Dear colleague,

Proportional control of the nitrogen flow by the titanium emission can hold an unstable point of the transition mode if and only if the loop delay is shorter than the e-folding time of the instability. I derive this for a linearized model with one state variable and a pure delay, follow the range of usable gains into each of its limits, and put in numbers for a model titanium target.

## The model and its growth rate

Let the target have $N_s$ reactive sites, a fraction $m$ of them metallic and the rest nitrided. Ions arrive at the rate $\Phi=I/q$, where $I$ is the discharge current, held fixed, and $q$ is the elementary charge. An ion removes $Y_m$ titanium atoms from metal or $Y_n<Y_m$ TiN units from nitride. The pump has speed $S$, and the bare target takes up N₂ with speed $S_t$. I assume that each sputtered titanium atom binds one nitrogen atom at the walls, and that the N₂ number density $n>0$ adjusts instantaneously to the inflow $Q$, counted in molecules per unit time. The balances of sites and of gas are

$$N_s\dot m=\Phi Y_n(1-m)-2S_t\,n\,m,\qquad Q=(S+S_t m)\,n+\tfrac12\Phi Y_m m .$$

Eliminating $n$ and writing $\sigma=S/S_t$ gives

$$\dot m=b(m)\,[Q_0(m)-Q],\qquad b=\frac{2m}{N_s(\sigma+m)},\tag{1}$$

where the steady flow is

$$Q_0(m)=\frac{\Phi}{2}\left[Y_m m+Y_n(1-m)+\sigma Y_n\frac{1-m}{m}\right].$$

I take your emission signal, divided by its value for the bare target, to equal $m$. With set point $m_0$ and error $x=m-m_0$, the controller delivers $Q(t)=Q_0(m_0)+Kx(t-\theta)$, so for $K>0$ more emission calls for more nitrogen. The delay $\theta>0$ stands for detector, controller, valve and gas line together. To first order in $x$,

$$\dot x=\alpha x-\alpha k\,x(t-\theta),\qquad \alpha=bQ_0',\qquad k=\frac{K}{Q_0'},\tag{2}$$

with $b$ and the slope $Q_0'=dQ_0/dm$ taken at $m_0$. Differentiating $Q_0$ gives

$$\alpha=\alpha_0\,\frac{1-\sigma/\sigma_c}{1+\sigma/m_0},\qquad \alpha_0=\frac{\Phi(Y_m-Y_n)}{N_s},\qquad \sigma_c=m_0^2\left(\frac{Y_m}{Y_n}-1\right).\tag{3}$$

By the transition mode I mean $\sigma<\sigma_c$. There the steady flow falls as the nitrided fraction grows, and $\alpha>0$.

## Dimensional analysis

Equation (2) is linear, so the amplitude of $x$ drops out. What remains is a rate $\alpha$, a time $\theta$ and a pure number $k$, which form two independent dimensionless groups: $k$ and

$$\varepsilon=\alpha\theta .$$

I also write $\eta=1-\varepsilon$. Any limit on $k$ is then a function of $\varepsilon$ alone, and any rate of the closed loop is $1/\theta$ times a function of $k$ and $\varepsilon$. Inserting $x\propto e^{st}$ and $z=s\theta$ gives the characteristic equation

$$z-\varepsilon+k\varepsilon\,e^{-z}=0.\tag{4}$$

A linear retarded equation such as (2) is asymptotically stable if and only if all its characteristic roots have negative real parts; this is what I mean by stable. I call $\gamma=-\max\operatorname{Re}s$ the decay rate.

## The window of stable gains

For $k\le1$ the left side of (4) is $\varepsilon(k-1)\le0$ at $z=0$ and tends to $+\infty$ along the positive real axis. A real root $z\ge0$ therefore exists, and stability requires $k>1$.

Now fix $\alpha$ and $k>1$ and raise the delay from zero, where the single root is $s=\alpha(1-k)<0$. A root with $\operatorname{Re}s\ge0$ obeys $|s-\alpha|\le\alpha k$, so none can arrive in the right half-plane from infinity. Roots move continuously and must enter across the imaginary axis. Since $s=0$ is no root, put $s=iw$ with $w>0$:

$$k\cos w\theta=1,\qquad k\sin w\theta=w/\alpha .$$

Hence $w=\alpha\sqrt{k^2-1}$, and the first crossing occurs at $w\theta=v$, where $v=\arccos(1/k)$ lies between $0$ and $\pi/2$. Implicit differentiation of $s-\alpha+\alpha k e^{-s\theta}=0$ gives the direction of every crossing:

$$\left(\frac{ds}{d\theta}\right)^{-1}=\frac{1}{s(\alpha-s)}-\frac{\theta}{s},\qquad \operatorname{Re}\left(\frac{ds}{d\theta}\right)^{-1}_{s=iw}=\frac{1}{\alpha^2+w^2}>0 .$$

All crossings go to the right, so stability once lost is not regained at a longer delay. Because $w=\alpha\tan v$, the loop is stable precisely when $\varepsilon<v\cot v$. The function $v\cot v$ has the negative derivative $(\sin v\cos v-v)/\sin^2v$ and falls from $1$ to $0$ on this interval. Thus **a stabilizing gain exists if and only if $\alpha\theta<1$**, and the stable gains are

$$1<k<k_{\max}=\frac{1}{\cos u}=\sqrt{1+(w/\alpha)^2},\qquad u\cot u=\varepsilon,\quad 0<u<\frac{\pi}{2}.\tag{5}$$

Here $u=w\theta$ refers to the upper edge, so the condition on $u$ is the same as $\tan w\theta=w/\alpha$. At that edge the emission oscillates with period $T=2\pi\theta/u$.

## Short and long delays

For $\varepsilon\ll1$ put $u=\pi/2-\delta$. Then $(\pi/2-\delta)\tan\delta=\varepsilon$ gives $\delta=2\varepsilon/\pi+8\varepsilon^2/\pi^3+O(\varepsilon^3)$. Inserting this in $k_{\max}\varepsilon=u/\sin u$ and in the period yields

$$k_{\max}=\frac{\pi}{2\varepsilon}-\frac{2}{\pi}+\left(\frac1\pi-\frac{8}{\pi^3}\right)\varepsilon+O(\varepsilon^2),\qquad T=4\theta\left[1+\frac{4\varepsilon}{\pi^2}+O(\varepsilon^2)\right].\tag{6}$$

To leading order the period is four delays, whatever the growth rate.

For $\eta\ll1$ the angle $u$ is small. From $u\cot u=1-u^2/3-u^4/45-\dots$ we get $u^2=3\eta-3\eta^2/5+O(\eta^3)$, and with $1/\cos u=1+u^2/2+5u^4/24+\dots$,

$$k_{\max}-1=\frac32\eta+\frac{63}{40}\eta^2+O(\eta^3),\qquad T=\frac{2\pi\theta}{\sqrt{3\eta}}\left[1+\frac{\eta}{10}+O(\eta^2)\right].\tag{7}$$

The window closes linearly in $\eta$, while the period diverges as $\eta^{-1/2}$.

To locate the crossover, keep the first two terms on the right of each gain expansion. The two resulting curves for $k_{\max}$ intersect at $\varepsilon$ = 0.722, where both fall short of (5) by 2.9%.

A tolerance on the gain tightens the delay limit. If $k$ may be wrong by a factor $f>1$ in either direction, the window must satisfy $k_{\max}>f^2$, which by (5) means

$$\varepsilon<\frac{\arccos(1/f^2)}{\sqrt{f^4-1}} .$$

For $f=2$ the bound is 0.340.

## Low and high gains

Fix $\varepsilon<1$. At $k=1$ the left side of (4) factors as

$$z\left[1-\varepsilon\int_0^1e^{-z\xi}\,d\xi\right].\tag{8}$$

For $\operatorname{Re}z\ge0$ the integral has modulus below $1$, except at $z=0$, where it equals $1$. The root $z=0$ is therefore the rightmost one, and it sets the decay just above $k=1$. Solving (4) for the gain gives

$$k=\left(1-\frac z\varepsilon\right)e^z=1-\frac{\eta}{\varepsilon}z-\frac{2-\varepsilon}{2\varepsilon}z^2-\dots,\tag{9}$$

and inverting the series,

$$\gamma=\frac{\alpha(k-1)}{\eta}\left[1+\frac{\varepsilon(2-\varepsilon)}{2\eta^2}(k-1)+\dots\right].$$

At low gain the delay thus speeds up the recovery by the factor $1/\eta$ over its undelayed rate $\alpha(k-1)$.

For real $z$, the gain in (9) has its maximum at $z=-\eta$. Two real roots merge there, at the gain and decay rate

$$k_*=\frac{e^{-\eta}}{\varepsilon},\qquad \gamma_*=\frac1\theta-\alpha .\tag{10}$$

Above $k_*$ no real root remains and every mode oscillates, so $k_*$ is the crossover between the two regimes of gain.

It also gives the fastest decay. Substituting $z=y-\eta$ turns (4) into $y-1+(k/k_*)e^{-y}=0$, which is (4) again with $\varepsilon=1$ and gain $k/k_*$. We have shown that this equation has a root with $\operatorname{Re}y\ge0$ for every gain, so $\gamma\le\gamma_*$. At $k=k_*$ the factorization (8) shows that the double root $y=0$ is the rightmost, so the bound is reached. The best rate you can obtain is the inverse delay minus the growth rate.

For short delays $k_*=(1+\varepsilon+\dots)/(e\varepsilon)$, and $k_{\max}/k_*$ tends to $\pi e/2$ = 4.27. Near the delay limit $k_*-1=\eta^2/2+\eta^3/3+\dots$. Comparison with (7) shows that the part of the window below $k_*$ then shrinks to a fraction $\eta/3$ of the whole, to leading order.

The plot below shows the window of stable gains, $1<k<k_{\max}$, against $\varepsilon$, with the gain of fastest decay $k_*$ inside it. The window narrows as the delay grows and closes at $\varepsilon=1$, where $k_*$ meets the lower edge tangentially. The expansions (6) and (7), each with two terms on the right, follow the exact upper edge on their own sides of the crossover at $\varepsilon$ = 0.722.

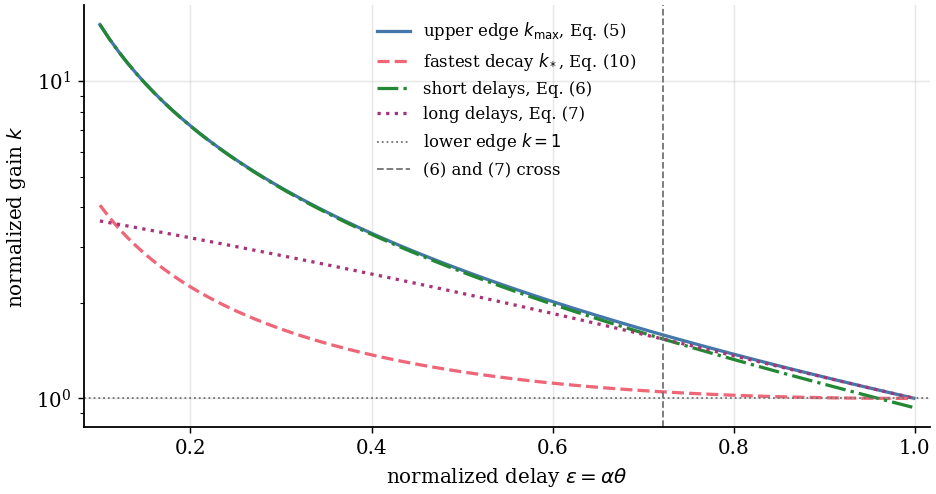

At the high-gain edge the rightmost roots are $z=\pm iu$. Equation (4) gives $dz/dk=(z-\varepsilon)/[k(z+\eta)]$, and its real part at $z=iu$ yields, to first order in the distance from the edge,

$$\gamma=\frac{C}{\theta}\left(1-\frac{k}{k_{\max}}\right),\qquad C=\frac{u^2-\varepsilon\eta}{u^2+\eta^2}.$$

The coefficient $C$ tends to $\pi^2/(4+\pi^2)$ for short delays and to $2/3$ at the delay limit.

The gain also fixes the static error. A constant excess flow $\Delta Q$ adds $-b\,\Delta Q$ to the right side of (2), and the error settles at

$$x_\infty=-\frac{\Delta Q}{Q_0'\,(k-1)} .$$

As $\eta\to0$ this grows as $2/\eta^2$ at the gain $k_*$, and as $2/(3\eta)$ at the upper edge, both in units of $\Delta Q/Q_0'$.

## Current and pumping speed

At fixed set point, yields, $N_s$ and $\sigma$, equation (3) makes $\alpha$ proportional to the current, while $b$ is independent of it. The delay limit is then a current limit, $I<I_{\max}$, where $I_{\max}=I/\varepsilon$ can be evaluated at any current. In the units of your controller, (5) reads

$$\frac{\varepsilon}{b\theta}<K<\frac{1}{b\theta}\,\frac{u}{\sin u}.$$

As the current rises from zero to $I_{\max}$, the lower limit climbs linearly from zero, and the upper limit falls by the factor $\pi/2$. They meet at $K=1/(b\theta)$.

For weak pumping, (3) gives $\alpha=\alpha_0[1-\sigma(1/\sigma_c+1/m_0)+\dots]$. For strong pumping, with small $d=\sigma_c-\sigma$,

$$\alpha=\frac{\alpha_0m_0\,d}{\sigma_c(m_0+\sigma_c)}\left[1+\frac{d}{m_0+\sigma_c}+\dots\right],$$

so the permitted delay diverges as $1/d$. Between these ends $\alpha$ decreases monotonically, and the deciding group is $\varepsilon_0=\alpha_0\theta$. If $\varepsilon_0\le1$, the delay condition holds at every positive pumping speed. If $\varepsilon_0>1$, solving $\alpha\theta<1$ for $\sigma$ gives

$$\sigma>\sigma_{\min}=\sigma_c\,\frac{\varepsilon_0-1}{\varepsilon_0+\sigma_c/m_0}.$$

This threshold starts linearly from zero at $\varepsilon_0=1$. For large $\varepsilon_0$ it approaches $\sigma_c[1-(1+\sigma_c/m_0)/\varepsilon_0+\dots]$, so a very slow loop needs nearly the pumping speed that removes the instability without feedback.

## Numbers for a model titanium target

I assume round parameters, so the results belong to the model: $I$ = 3 A, $N_s$ = 2 × 10¹⁸, $Y_m$ = 0.4, $Y_n$ = 0.1, $S$ = 0.2 m³/s, $S_t$ = 0.8 m³/s and $m_0$ = 0.5. Flows are in sccm, cubic centimetres per minute of ideal gas at 273.15 K and 1 atm.

Then $\sigma$ = 0.250 lies below $\sigma_c$ = 0.750, and the set point is unstable. The steady flow is 5.75 sccm and the slope $Q_0'$ is 4.18 sccm per unit of normalized signal. The growth rate is $\alpha$ = 1.25 s⁻¹, so **the delay must stay below 0.801 s**. The crossover between (6) and (7) lies at a delay of 0.579 s, and a gain tolerance of a factor of two either way requires less than 0.273 s. Equations (5) and (10) give:

| $\theta$ (s) | $\varepsilon$ | $k_*$ | $k_{\max}$ | $T$ (s) | $1/\gamma_*$ (s) |
|---|---|---|---|---|---|
| 0.05 | 0.0624 | 6.274 | 24.534 | 0.205 | 0.0533 |
| 0.2 | 0.250 | 1.891 | 5.671 | 0.902 | 0.267 |
| 0.4 | 0.499 | 1.214 | 2.541 | 2.15 | 0.799 |
| 0.6 | 0.749 | 1.039 | 1.509 | 4.45 | 2.39 |
| 0.75 | 0.936 | 1.002 | 1.103 | 10.8 | 11.8 |

Suppose your delay is 0.4 s. The gain $K$ must then lie between 4.18 and 10.6 sccm per unit signal, with the fastest recovery at 5.08. An excess flow of 0.01 sccm lowers the normalized signal by 0.011 at that gain, and by more than 0.00155 at any stable gain.

At this delay the window closes when the current reaches 6.01 A. At the original current $\varepsilon_0$ = 1.12 exceeds one, so it also closes when the pumping speed drops to 0.0282 m³/s. From there up to 0.600 m³/s, where the instability disappears, the set point is unstable without feedback and can be held by the gains (5).